# Fisher's penetration law: the memory in the sideways leakage

For a constant surface concentration $c_0$ in a grain boundary, Fisher's law reads

$$c_b=c_0e^{-y/L},\qquad L=\left(\frac{s\,\delta D_b}{2}\right)^{1/2}\left(\frac{\pi t}{D}\right)^{1/4}.$$

The comments below follow one assumption behind it: quasi-steady leakage into the grains.

**On the premises.** A flat slab of width $\delta$ and diffusivity $D_b$ separates two half-infinite grains of lattice diffusivity $D$. Depth is $y$, and $x$ is the distance from the slab into a grain. The slab concentration $c_b(y,t)$ is uniform across $\delta$, and the lattice touching it has concentration $c_b/s$. All coefficients are constant, and there is no tracer at $t=0$. Tracer enters the grains from the slab alone and moves there along $x$ alone. The storage term $\delta\,\partial c_b/\partial t$ is left out. With a flux $J$ through each of the two faces, the balance is

$$\delta D_b\,\frac{\partial^2c_b}{\partial y^2}=2J .$$

**On "the leakage flux".** If the lattice edge is raised by $C$ at time $\tau$, the grain responds with $C\,\mathrm{erfc}\!\left[x/2\sqrt{D(t-\tau)}\right]$. Its flux at $x=0$ is $C\sqrt{D/\pi(t-\tau)}$. Diffusion is linear, so the successive rises add:

$$J=\frac1s\sqrt{\frac D\pi}\int_0^t\frac{\partial c_b}{\partial\tau}\,\frac{d\tau}{\sqrt{t-\tau}} .$$

**On "quasi-steady": here the assumption enters.** Replace $t-\tau$ by $t$ under the root. Every rise is then treated as if it had happened at time zero, and $J$ becomes $(c_b/s)\sqrt{D/\pi t}$. The balance reduces to $\partial^2c_b/\partial y^2=c_b/L^2$, whose decaying solution is Fisher's law.

**On dropping it.** Keep the integral and take the Laplace transform in time, with variable $p$. The convolution gives $\hat J=\sqrt{Dp}\,\hat c_b/s$, hence

$$\hat c_b=\frac{c_0}{p}\,e^{-k\,p^{1/4}y},\qquad k^2=\frac{2\sqrt D}{s\,\delta D_b},\qquad kL=(\pi t)^{1/4}.$$

**On inverting the transform.** Fold the inversion path around the cut along negative $p$. The small circle about $p=0$ gives 1, and the two sides of the cut give an integral. With $-pt=q^4$ and $u=y/L$,

$$\frac{c_b}{c_0}=1-\frac4\pi\int_0^\infty e^{-q^4-mq}\,\frac{\sin mq}{q}\,dq,\qquad m=\frac{\pi^{1/4}u}{\sqrt2}.$$

The factor $e^{-q^4}$ lets this be differentiated repeatedly at $u=0$, so a Taylor expansion in $u$ exists.

**On the first correction.** The surface gradient has the transform $-kc_0p^{-3/4}$. Since $t^{-1/4}$ has the transform $\Gamma(3/4)\,p^{-3/4}$,

$$\left.\frac{\partial c_b}{\partial y}\right|_{y=0}=-\frac{\kappa c_0}{L},\qquad \kappa=\frac{\pi^{1/4}}{\Gamma(3/4)} ,$$

where $\kappa$ = 1.086. Fisher's law has 1 in place of $\kappa$. The surface curvature has the transform $k^2c_0p^{-1/2}$, which gives $c_0/L^2$, equal to Fisher's value. Therefore

$$\frac{c_b}{c_0}=e^{-u}-(\kappa-1)\,u+O(u^3).$$

**On the sign at greater depth.** The function $e^{-kyp^{1/4}}$ is the transform of a one-sided stable density, which is positive, so $c_b$ rises with time at each $y>0$. Because $1/\sqrt{t-\tau}>1/\sqrt t$ for $0<\tau<t$, the leakage exceeds its quasi-steady value. The difference $w$, Fisher's profile minus the full one, then obeys $w''-w/L^2<0$ and vanishes at $y=0$ and at infinity. A minimum with $w\le0$ at finite depth would need $w''-w/L^2\ge0$, a contradiction. Fisher's law thus lies above the full solution at every $y>0$.

The full solution bends away below the straight line of Fisher's law, and the ratio between them widens with depth. The plot shows $c_b/c_0$ on a logarithmic scale against $u=y/L$; in this variable neither curve depends on any further parameter.

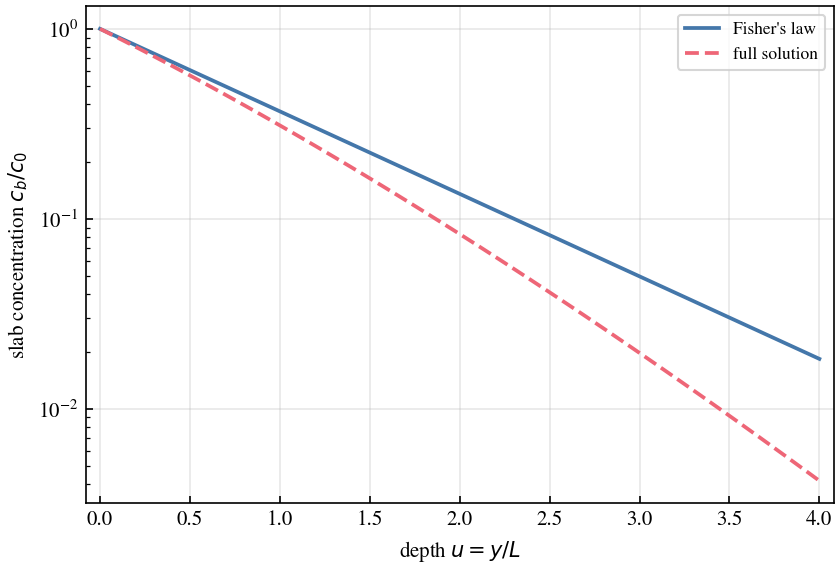

**On the size for silver in copper.** Take a model bicrystal of copper, a wiring metal, with a silver tracer and an anneal of 36000 s. The assumed parameters are $D$ = 10⁻¹⁷ m²/s, $D_b$ = 10⁻¹² m²/s, $\delta$ = 0.5 nm and $s$ = 10. They give $L$ = 16.3 μm. In units of $c_0$:

| Depth (μm) | $u$ | Fisher's law | First correction | Full correction |
|---|---|---|---|---|
| 4 | 0.245 | 0.782 | −0.0212 | −0.0205 |
| 16 | 0.981 | 0.375 | −0.0848 | −0.0572 |

The full correction lowers Fisher's value by 2.6 percent at the smaller depth and by 15 percent at the larger. The first correction is 1.04 times the full one at the smaller depth and 1.48 times at the larger.

**On reading $s\,\delta D_b$ from a profile.** Suppose $D$ and $t$ are known and Fisher's law is matched to the surface gradient. The length obtained is $L/\kappa$. Since $s\,\delta D_b$ is proportional to $L^2$, the product comes out too small by the factor $1/\kappa^2$, which is 0.847. This factor contains none of the assumed parameters.